# Yield of a many-core chip with spare cores

## Premises and notation

I consider a chip that carries $N$ identical cores and one block of shared logic. The product needs $M$ working cores, with integers $1\le M\le N$, so the number of spares is $R=N-M$. My premises are these.

1. Each core, and the shared block, either works or fails.
2. Each core works with probability $y$, where $0<y<1$. The shared block works with probability $Y_0$, where $0<Y_0\le 1$.
3. The $N+1$ events "core 1 works", …, "core $N$ works", "shared block works" are mutually independent.
4. Any $M$ working cores can serve the product. The test identifies every failed core, and the circuits that disconnect failed cores belong to the shared block, so their faults are counted in $Y_0$.
5. The chip is sold when the shared block works and at least $M$ cores work. Working cores beyond the required $M$ do not prevent the sale.

The yield $Y$ is the probability that a chip is sold. I write $q=1-y$ for the failure probability of a core and $J$ for the number of working cores.

## Separating the shared logic

By premise 5, a sale is the joint occurrence of two events: the shared block works, and $J\ge M$. The second event is determined by the states of the cores. By premise 3 those states are independent of the state of the shared block, so the probabilities multiply:

$$Y=Y_0\,P(J\ge M).$$

What remains is the distribution of $J$.

## One pattern of working cores

I number the cores from 1 to $N$ and pick a particular set of $j$ cores. Let "this pattern" mean that every core in the set works and every core outside it fails. The pattern fixes $j$ successes and $N-j$ failures. Independence turns its probability into a product over the cores:

$$P(\text{this pattern})=y^j(1-y)^{N-j}.$$

The cores are identical, so this value depends on the size of the set and not on which cores it contains.

## Counting the patterns

The event $J=j$ is the union of all patterns with $j$ working cores. There are

$$\binom{N}{j}=\frac{N!}{j!\,(N-j)!}$$

such patterns, one for each choice of $j$ cores out of $N$. Two different patterns disagree about the state of at least one core, so they cannot occur together. Their probabilities therefore add:

$$P(J=j)=\binom{N}{j}y^j(1-y)^{N-j}.$$

The events $J=M,\ J=M+1,\ \dots,\ J=N$ are also mutually exclusive, and their union is $J\ge M$. Adding them and restoring the shared factor gives the yield:

$$\boxed{\,Y=Y_0\sum_{j=M}^{N}\binom{N}{j}y^j(1-y)^{N-j}\,}$$

For $R=0$ the sum has the single term $j=N=M$, and the formula reduces to $Y_0y^M$: every core must work.

## The contribution of each spare

The sum over $j$ hides what an additional spare contributes, because $N$ enters every term. I can expose it by sorting the same event differently.

I go through the cores in numerical order and stop at the $M$-th working one. At least $M$ cores work if and only if this stopping position $k$ exists, and then $M\le k\le N$. Stopping at $k$ means two things: core $k$ works, and $M-1$ of the preceding $k-1$ cores work. By independence,

$$P(\text{stop at }k)=y\binom{k-1}{M-1}y^{M-1}(1-y)^{k-M}
=\binom{k-1}{M-1}y^M(1-y)^{k-M}.$$

Different stopping positions exclude each other. I set $s=k-M$, the number of failed cores passed on the way, and use $\binom{M+s-1}{M-1}=\binom{M+s-1}{s}$. Then

$$Y=Y_0\,y^M\sum_{s=0}^{R}\binom{M+s-1}{s}(1-y)^s.$$

This equals the boxed formula because both give the probability of the same event. Here $R$ appears in the upper limit alone. If I add spares while $M$, $y$ and $Y_0$ stay fixed, the $s$-th spare therefore raises the yield by

$$\Delta_s=Y_0\,y^M\binom{M+s-1}{s}(1-y)^s .$$

The ratio of successive contributions follows from the factorials:

$$\frac{\Delta_{s+1}}{\Delta_s}
=\frac{(M+s)!}{(s+1)!\,(M-1)!}\,
\frac{s!\,(M-1)!}{(M+s-1)!}\,(1-y)
=\frac{M+s}{s+1}\,(1-y).$$

For the second spare relative to the first, the ratio is $(M+1)(1-y)/2$.

## One spare

For $N=M+1$ the boxed sum has two terms:

$$Y=Y_0\left[(M+1)y^M(1-y)+y^{M+1}\right].$$

I take out $y^M$ and collect the bracket:

$$(M+1)(1-y)+y=1+M(1-y).$$

Hence

$$Y=Y_0\,y^M\left[1+M(1-y)\right].$$

The sum over spares gives the same expression from its terms $s=0$ and $s=1$. Relative to a chip with $M$ cores, no spare and the same $Y_0$, the yield is multiplied by $1+M(1-y)$.

## Response to the core yield

For process control I need the derivative of $Y$ with respect to $y$. Let

$$S(y)=\sum_{j=M}^{N}\binom{N}{j}y^j(1-y)^{N-j}.$$

The derivative of the term with index $j$ is

$$\binom Nj\left[j\,y^{j-1}(1-y)^{N-j}-(N-j)\,y^j(1-y)^{N-j-1}\right].$$

The factorials give $j\binom Nj=N\binom{N-1}{j-1}$ and $(N-j)\binom Nj=N\binom{N-1}{j}$. With

$$b_j=\binom{N-1}{j}y^j(1-y)^{N-1-j}\quad(0\le j\le N-1),\qquad b_N=0,$$

the derivative of the term becomes $N(b_{j-1}-b_j)$. Summed from $j=M$ to $N$, neighbouring contributions cancel and $N(b_{M-1}-b_N)$ remains:

$$\frac{dS}{dy}=N\binom{N-1}{M-1}y^{M-1}(1-y)^{N-M}.$$

This is positive for $0<y<1$, so at fixed $Y_0$ a better core yield raises the chip yield. Since $M\ge1$ gives $S(0)=0$, integration yields a second form of the result:

$$Y=Y_0\,\frac{N!}{(M-1)!\,(N-M)!}\int_0^y t^{M-1}(1-t)^{N-M}\,dt.$$

For one spare the derivative is

$$\frac{dS}{dy}=M(M+1)\,y^{M-1}(1-y).$$

## From defect density to yield

To connect $y$ and $Y_0$ with the process, I add a defect model. Fatal defects form a spatial Poisson process of uniform density $D$ per unit area, with the same $D$ for every chip. Each core occupies an area $A_c$ and the shared block an area $A_0$. These areas do not overlap, and together they make up the chip. A block fails if and only if at least one fatal defect lies in it.

In a Poisson process the numbers of defects in disjoint areas are independent, and the number in an area $A$ has mean $DA$. This supplies premise 3. The probability of zero defects in a block gives

$$y=e^{-DA_c},\qquad Y_0=e^{-DA_0}.$$

For one spare,

$$Y=e^{-D(A_0+MA_c)}\left[1+M\left(1-e^{-DA_c}\right)\right].$$

I define the susceptible area as the relative loss of yield per unit increase of defect density, $A_s=-d\ln Y/dD$. The shared block contributes $A_0$. For the cores I use the chain rule with $dy/dD=-A_cy$:

$$A_s=A_0+A_c\,y\,\frac{1}{S}\frac{dS}{dy}
=A_0+A_c\,y\,\frac{M(M+1)y^{M-1}(1-y)}{y^M[1+M(1-y)]}.$$

The powers of $y$ cancel:

$$A_s=A_0+MA_c\,\frac{(M+1)(1-y)}{1+M(1-y)}.$$

Without a spare, $\ln Y=-D(A_0+MA_c)$ and the susceptible area is $A_0+MA_c$. The fraction in the last formula equals $1-y/[1+M(1-y)]$, which is less than 1. The spare therefore lowers the susceptible area, although it enlarges the chip. As $D\to0$, $y\to1$ and the core contribution vanishes, because a single failed core no longer stops the sale.

## Paying for the spare in silicon area

A higher yield per chip does not settle whether the spare increases output, since a larger chip leaves room for fewer chips. I compare two designs with the same $M$, $A_c$, $A_0$ and $D$, one without a spare and one with a single spare. I take the number of chips on a wafer to be the usable wafer area divided by the chip area, with the same usable area for both designs.

The expected number of sold chips is the number of chips times $Y$. The output ratio, with spare to without, is therefore

$$G=\left[1+M(1-y)\right]\frac{A_0+MA_c}{A_0+(M+1)A_c}.$$

The spare increases the expected output when $G>1$. Multiplying by the positive denominator gives

$$\left[1+M(1-y)\right](A_0+MA_c)>A_0+MA_c+A_c.$$

Subtracting $A_0+MA_c$ and dividing by $M(A_0+MA_c)$ leaves

$$1-y>q_*,\qquad q_*=\frac{A_c}{M(A_0+MA_c)}.$$

For $A_0>0$ the threshold $q_*$ is less than 1. Inserting $y=e^{-DA_c}$ and solving for the defect density gives

$$D>D_*=-\frac{1}{A_c}\ln\left(1-q_*\right).$$

Below $D_*$ the extra area costs more chips than the spare rescues. Above it the spare increases the expected number of sold chips.

## Illustration: a network switch chip

The chip needs 16 packet engines and carries 1 spare, so $M$ = 16 and $N$ = 17. The packet engines are the cores. I use a model process with an assumed fatal defect density $D$ = 0.2 cm$^{-2}$, an assumed engine area $A_c$ = 10 mm² and an assumed shared area $A_0$ = 80 mm². The numbers below belong to this model.

The block yields are

- one packet engine: $y=e^{-DA_c}$ = 0.9802;
- shared logic: $Y_0=e^{-DA_0}$ = 0.8521.

The engines then divide the chips as follows, before the shared logic is taken into account.

| Working engines | Expression | Probability |
|---|---|---|
| all $M+1$ | $y^{M+1}$ | 0.7118 |
| $M$ | $(M+1)y^M(1-y)$ | 0.2444 |
| fewer than $M$ | $1-y^M[1+M(1-y)]$ | 0.04379 |

The first two rows add up to $P(J\ge M)$ = 0.9562. Multiplication by $Y_0$ gives the chip yield:

$Y$ = 0.8521 × 0.9562 = **0.8148**.

Without the spare, the yield is $Y_0y^M$ = 0.6188. The spare multiplies it by $1+M(1-y)$ = 1.317. A second spare, with the shared logic unchanged, would add 0.0330 to the yield, compared with 0.196 from the first.

The chip yield stays below the curve of the shared logic alone as defects become more frequent, because spare engines cannot repair that block. The curves show the yield against the defect density $D$ for no, one and two spares, with $M$ = 16, $A_c$ = 10 mm² and $A_0$ = 80 mm² held fixed. At every nonzero density shown, the first spare adds more yield than the second.

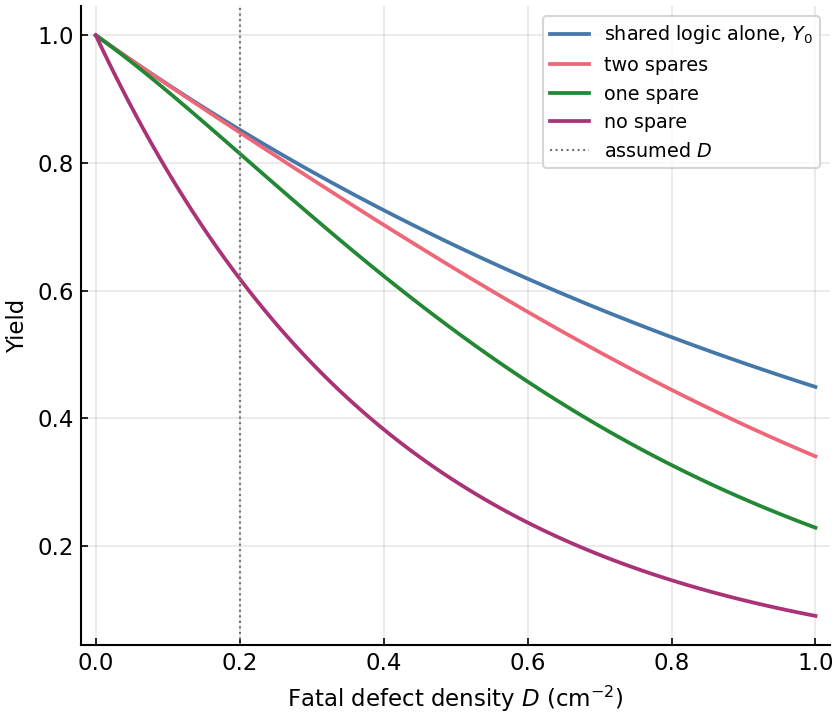

The chip area grows from 240 mm² to 250 mm². Including this cost, the output ratio is $G$ = 1.264, so the spare increases the expected number of sold chips per wafer. The break-even defect density is $D_*$ = 0.0261 cm$^{-2}$, below the assumed $D$.

The susceptible area falls from 240 mm² without the spare to 121 mm² with it. At this operating point, a small rise $\delta D$ in defect density thus lowers $\ln Y$ by $A_s\,\delta D$ to first order, with the smaller of these two areas as the coefficient for the chip with a spare.